# Transport-limited growth rate with an equilibrium interface

**Student:** The claim is that GaAs grown from trimethylgallium and arsine grows at a rate fixed by the gallium supply. But the surface is supposed to be at equilibrium with the vapour, and at equilibrium the net rate is zero. Those two statements contradict each other.

**Lecturer:** They refer to different places. Equilibrium is imposed at the surface, while the vapour at the far side of a diffusion layer is supersaturated. The flux comes from the difference between the two. Here are the premises.

1. Both precursors are dilute in hydrogen, the gas is ideal, and the total mole number is taken as unchanged by their decomposition.
2. At the outer edge of the layer, decomposition is complete. Each trimethylgallium molecule has released one Ga atom, and the methyl groups take no further part. Arsine has reacted by $4\,\mathrm{AsH_3}\to\mathrm{As_4}+6\,\mathrm{H_2}$. Inside the layer, gallium travels as Ga and arsenic as As$_4$.
3. The layer has thickness $\delta$ and uniform temperature $T$. Transport across it is steady diffusion with constant coefficients, without gas reactions and without flow normal to the surface.
4. The crystal is pure, stoichiometric GaAs. It takes up gallium and arsenic one to one, and no other condensed phase forms.
5. The vapour touching the crystal is in equilibrium with it.

Let $P$ and $Q$ be the partial pressures of Ga and As$_4$ at the outer edge, and $p$ and $q$ those at the surface. Premises 1 and 2 give

$$P=p_{\mathrm{TMGa}},\qquad Q=\tfrac14\,p_{\mathrm{AsH_3}} .$$

The growth flux $J$ is the amount of GaAs formed per area and time. It is positive when the crystal grows.

## The surface condition

**Student:** Where does the power one quarter come from?

**Lecturer:** From the number of arsenic atoms in As$_4$. The equilibrium is

$$\mathrm{GaAs(s)}\rightleftharpoons \mathrm{Ga(g)}+\tfrac14\mathrm{As_4(g)},$$

so the chemical potentials satisfy $\mu_{\mathrm{GaAs}}=\mu_{\mathrm{Ga}}+\tfrac14\mu_{\mathrm{As_4}}$. For an ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, with $p^\circ$ the standard pressure. Inserting this gives

$$RT\ln\!\left[\frac{p}{p^\circ}\left(\frac{q}{p^\circ}\right)^{1/4}\right]=-\Delta G,\qquad \Delta G=\mu_{\mathrm{Ga}}^\circ+\tfrac14\mu_{\mathrm{As_4}}^\circ-\mu_{\mathrm{GaAs}} .$$

Taking the exponential,

$$p\,q^{1/4}=K,\qquad K=K^\circ (p^\circ)^{5/4},\qquad K^\circ=e^{-\Delta G/(RT)} .$$

The number $K^\circ$ is dimensionless, and $K$ has the dimension of pressure to the power $5/4$. At fixed temperature and total pressure $K$ is a constant.

**Student:** That is one equation for two surface pressures. The surface could sit anywhere on that curve.

**Lecturer:** Right. Transport and stoichiometry select the point.

## The transport condition

**Lecturer:** Let $z$ run from the surface, $z=0$, to the outer edge, $z=\delta$. The concentration of gallium is its local partial pressure $p_{\mathrm{Ga}}(z)$ divided by $RT$. Fick's law for the flux towards the surface reads

$$J=\frac{D_{\mathrm{Ga}}}{RT}\frac{dp_{\mathrm{Ga}}}{dz}.$$

In steady state without gas reactions, $J$ does not depend on $z$. Integration across the layer gives $P-p=JRT\delta/D_{\mathrm{Ga}}$, hence

$$J=h(P-p),\qquad h=\frac{D_{\mathrm{Ga}}}{RT\delta}.$$

The same steps for As$_4$ give a molecular flux $g(Q-q)$ with $g=D_{\mathrm{As_4}}/(RT\delta)$. Each molecule brings four arsenic atoms, and the crystal takes one arsenic atom per gallium atom. Therefore

$$J=h(P-p)=4g(Q-q),\qquad p\,q^{1/4}=K .$$

These are three equations for $J$, $p$ and $q$.

**Student:** I still distrust premise 5. A surface exactly at equilibrium has no reason to accept atoms.

**Lecturer:** Then give it a finite rate and see what happens. Write $p_e=K/q^{1/4}$ for the gallium pressure in equilibrium with the crystal at the surface value of $q$. Suppose that the crystal takes up gallium at the net rate

$$J=k(p-p_e),$$

with a rate coefficient $k$. Transport supplies $J=h(P-p)$. From the second relation, $p=P-J/h$. Put this into the first:

$$J=k(P-p_e)-\frac{k}{h}J\quad\Longrightarrow\quad J=\frac{hk}{h+k}\,(P-p_e).$$

The departure from equilibrium at the surface is

$$p-p_e=\frac{J}{k}=\frac{h}{h+k}\,(P-p_e).$$

Now let $k/h\to\infty$ at fixed $h$, $P$ and $q$. The departure tends to zero, while the flux tends to $h(P-p_e)$. The vanishing pressure difference is multiplied by a diverging rate coefficient, and the product stays finite. Premise 5 is this limit.

**Student:** So "equilibrium interface" means that the surface reaction has a much larger rate coefficient than transport.

**Lecturer:** Yes, within this linear rate law. That removes the contradiction you began with.

## One equation for the growth flux

**Lecturer:** Define three dimensionless quantities:

$$j=\frac{J}{hP},\qquad \eta=\frac{K}{P\,Q^{1/4}},\qquad \varepsilon=\frac{hP}{4gQ}.$$

The first is the growth flux divided by the flux that would flow if the surface pressure of gallium were zero. The second compares the equilibrium gallium pressure, evaluated at the supplied arsenic pressure, with the gallium pressure supplied. The third compares the largest gallium flux that transport can deliver, $hP$, with the largest flux of arsenic atoms, $4gQ$. Large arsenic excess means $\varepsilon\ll1$.

The arsenic balance gives

$$q=Q-\frac{J}{4g}=Q(1-\varepsilon j).$$

The surface equilibrium then gives $p=KQ^{-1/4}(1-\varepsilon j)^{-1/4}=\eta P(1-\varepsilon j)^{-1/4}$. Inserting this in $j=1-p/P$ leaves

$$j=1-\eta\,(1-\varepsilon j)^{-1/4}.$$

**Student:** The unknown appears on both sides. How do you know that there is a solution, and that there aren't two?

**Lecturer:** Consider

$$F(j)=1-\eta(1-\varepsilon j)^{-1/4}-j,\qquad 0\le j<\frac1\varepsilon .$$

Its derivative is

$$F'(j)=-1-\frac{\eta\varepsilon}{4}(1-\varepsilon j)^{-5/4}<0 .$$

So $F$ falls strictly. At the left end $F(0)=1-\eta$, and at the right end $F\to-\infty$. If $\eta<1$, there is exactly one zero, and it lies at $j>0$. If $\eta\ge1$, there is no zero with $j>0$. The condition for growth is therefore $\eta<1$, which says that the supplied vapour is supersaturated: $PQ^{1/4}>K$.

## The limit of large arsenic excess

**Student:** The usual formula has the supplied arsenic pressure in it, not the surface one. You can't just swap them.

**Lecturer:** We can bound the effect of the swap. Take $\eta<1$ and $\varepsilon<1$. Since $p>0$, we have $j<1$. Since the crystal grows, $j>0$. Together these give

$$1-\varepsilon<1-\varepsilon j<1 .$$

The power $-1/4$ reverses the order, so

$$1<(1-\varepsilon j)^{-1/4}<(1-\varepsilon)^{-1/4}.$$

Multiply by $\eta$ and use the equation for $j$:

$$\boxed{\;\eta<1-\frac{J}{hP}<\frac{\eta}{(1-\varepsilon)^{1/4}}\;}$$

As $\varepsilon\to0$ at fixed $\eta$, the two bounds meet. The limit is

$$\boxed{\;J_0=hP(1-\eta)=h\left(P-\frac{K}{Q^{1/4}}\right)\;}$$

At finite excess the bounds also give the error of this formula:

$$0<J_0-J<hP\,\eta\left[(1-\varepsilon)^{-1/4}-1\right].$$

Dividing by $J_0=hP(1-\eta)$ turns this into a relative error smaller than $\eta[(1-\varepsilon)^{-1/4}-1]/(1-\eta)$.

**Student:** And if $\eta\ll1$ as well, the bracket in $J_0$ is nearly one and $J\approx hP$. So why ask for arsenic excess at all? A small $\eta$ seems to do the whole job.

**Lecturer:** It doesn't. Take $\varepsilon>1$, so that arsenic is the scarcer supply. A positive surface pressure $q$ requires $\varepsilon j<1$, hence $j<1/\varepsilon<1$. From the equation for $j$,

$$\eta(1-\varepsilon j)^{-1/4}=1-j>1-\frac1\varepsilon ,$$

and therefore

$$0<1-\varepsilon j<\left(\frac{\eta}{1-1/\varepsilon}\right)^4 .$$

Let $\eta\to0$ at fixed $\varepsilon$. The right side vanishes, so $j\to1/\varepsilon$, which means $J\to4gQ$. Growth is then limited by arsenic transport, although $\eta$ is as small as you like.

The plot below shows the scaled flux $j$ against $\varepsilon$ for fixed $\eta=1/10$ and $\eta=1/2$, together with the limit $\eta\to0$. In that limit $j$ stays at 1 up to $\varepsilon=1$ and then falls as $1/\varepsilon$. At the two finite values of $\eta$ the flux stays below $hP$ even at the left, where arsenic is in large excess.

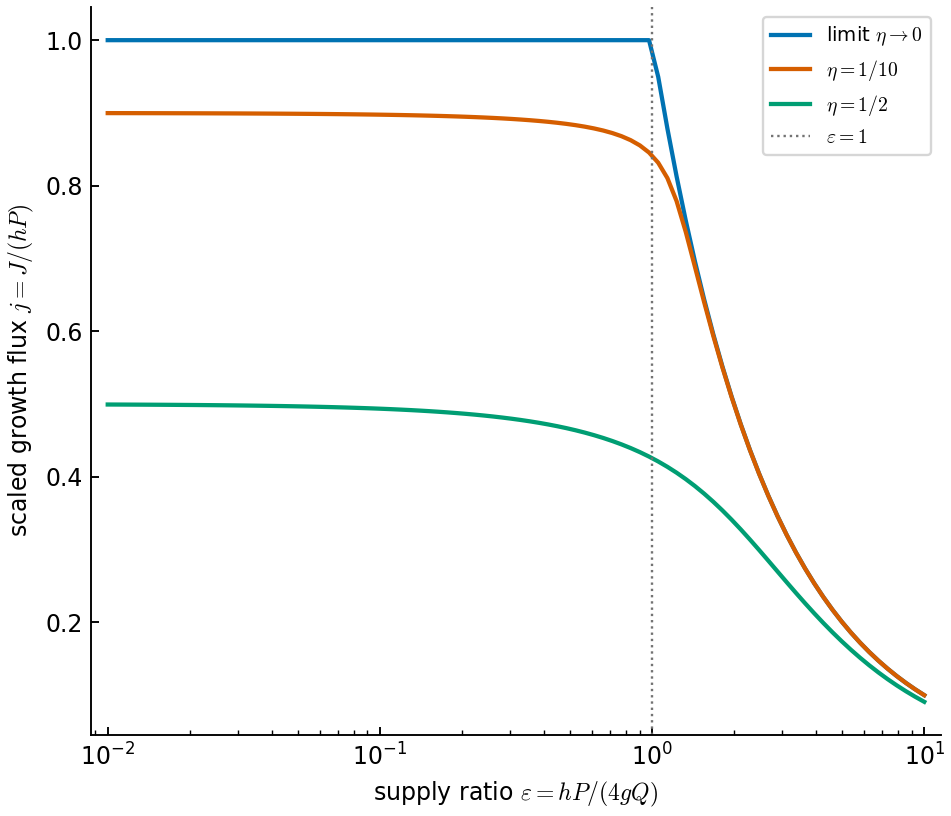

**Student:** So there are two separate conditions.

**Lecturer:** Two, and they scale differently. Reduce $P$ and $Q$ by the same factor $s>1$. The ratio $\varepsilon$ stays the same, but $\eta$ rises by $s^{5/4}$. Arsenic excess is a statement about a ratio of supplies. A small $\eta$ is a statement about the supersaturation. For a chosen tolerance $\tau$, the upper bound gives a sufficient condition:

$$\varepsilon<1,\quad \frac{\eta}{(1-\varepsilon)^{1/4}}\le\tau\quad\Longrightarrow\quad 0<1-\frac{J}{hP}<\tau .$$

## What "set by the metal supply" means

**Student:** Even then, "metal supply alone" sounds too strong. The coefficient $h$ is still there.

**Lecturer:** Correct. The supply in question is the product $hP$, so it includes the transport of gallium through the layer. What drops out is the dependence on arsenic pressure and on the equilibrium constant. Differentiate $J_0$, holding $h$ and the other variables fixed in each case:

$$\frac{\partial\ln J_0}{\partial\ln P}=\frac{1}{1-\eta},\qquad
\frac{\partial\ln J_0}{\partial\ln Q}=\frac{\eta}{4(1-\eta)},\qquad
\frac{\partial\ln J_0}{\partial\ln K}=-\frac{\eta}{1-\eta}.$$

As $\eta\to0$, the first tends to one and the other two tend to zero.

**Student:** What about temperature? $K$ is exponential in $1/T$. A small change of temperature should show up.

**Lecturer:** It enters with a weight. The van 't Hoff equation at constant pressure is $d\ln K/dT=\Delta H/(RT^2)$, where $\Delta H$ is the standard enthalpy of the reaction that forms the vapour from the crystal. With $P$ and $Q$ fixed,

$$\frac{d\ln J_0}{dT}=\frac{d\ln h}{dT}-\frac{\eta}{1-\eta}\,\frac{\Delta H}{RT^2}.$$

The thermodynamic term carries the factor $\eta/(1-\eta)$. As $\eta\to0$ at fixed $\Delta H$ and $T$, the temperature dependence that remains is that of $h$.

**Student:** One more objection. Premise 2 breaks up trimethylgallium before it enters the layer. Suppose the intact molecule crosses the layer and decomposes on the surface.

**Lecturer:** Then gallium comes in as one species and goes out as another. Let $h_T$ be the transfer coefficient of trimethylgallium. Complete decomposition at the surface makes its pressure there zero, so the incoming flux is $h_TP$. Ga atoms evaporate into a layer whose outer edge contains none of them, so the outgoing flux is $hp$. The balance is

$$J=h_TP-hp .$$

In the limit of large arsenic excess $q\to Q$, and so

$$J=h_TP-\frac{hK}{Q^{1/4}}=h_TP\left(1-\frac{h}{h_T}\,\eta\right).$$

The small quantity is now $(h/h_T)\eta$. With $h_T=h$ the earlier formula returns.

## A numerical illustration

**Student:** Put numbers in, with the original premises.

**Lecturer:** Take a model GaAs reactor at 950 K. The feed contains trimethylgallium at 5 Pa and arsine at 400 Pa, so $P$ is 5 Pa and $Q$ is 100 Pa. The standard pressure is 100 kPa. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| equilibrium constant $K^\circ$ at this temperature | 10⁻¹¹ |
| diffusion coefficient of Ga in the carrier | 4 cm²/s |
| diffusion coefficient of As$_4$ in the carrier | 3 cm²/s |
| layer thickness $\delta$ | 10 mm |
| molar volume $V_m$ of the crystal | 27 cm³/mol |

The results below are therefore those of the model.

First, the transfer coefficients are

- $h=D_{\mathrm{Ga}}/(RT\delta)$ = 5.06 × 10⁻⁶ mol/(m² s Pa),
- $g=D_{\mathrm{As_4}}/(RT\delta)$ = 3.80 × 10⁻⁶ mol/(m² s Pa).

The arsenic condition gives $\varepsilon=hP/(4gQ)$ = 0.0167.

Next, the equilibrium gallium pressure at the supplied arsenic pressure is

$$\frac{K}{Q^{1/4}}=p^\circ K^\circ\left(\frac{p^\circ}{Q}\right)^{1/4},$$

which equals 5.62 × 10⁻⁶ Pa. Division by $P$ gives $\eta$ = 1.125 × 10⁻⁶.

**Student:** So both numbers are below one. How far can the flux be from $hP$?

**Lecturer:** The bounds place $1-J/(hP)$ between 1.125 × 10⁻⁶ and 1.129 × 10⁻⁶. The flux from the boxed formula is $J_0$ = 2.53 × 10⁻⁵ mol/(m² s). Multiplication by the molar volume gives the growth rate $V_mJ_0$ = 0.684 nm/s.

The exponent $\partial\ln J_0/\partial\ln Q$ is 2.81 × 10⁻⁷, whereas the exponent for the gallium pressure differs from one by $\eta/(1-\eta)$, which is 1.12 × 10⁻⁶. At the same arsenic pressure, $\eta$ would reach 1/100 if the gallium pressure were lowered to 5.62 × 10⁻⁴ Pa. At the stated feed, the model's growth rate is set by gallium transport from the supplied vapour to the surface.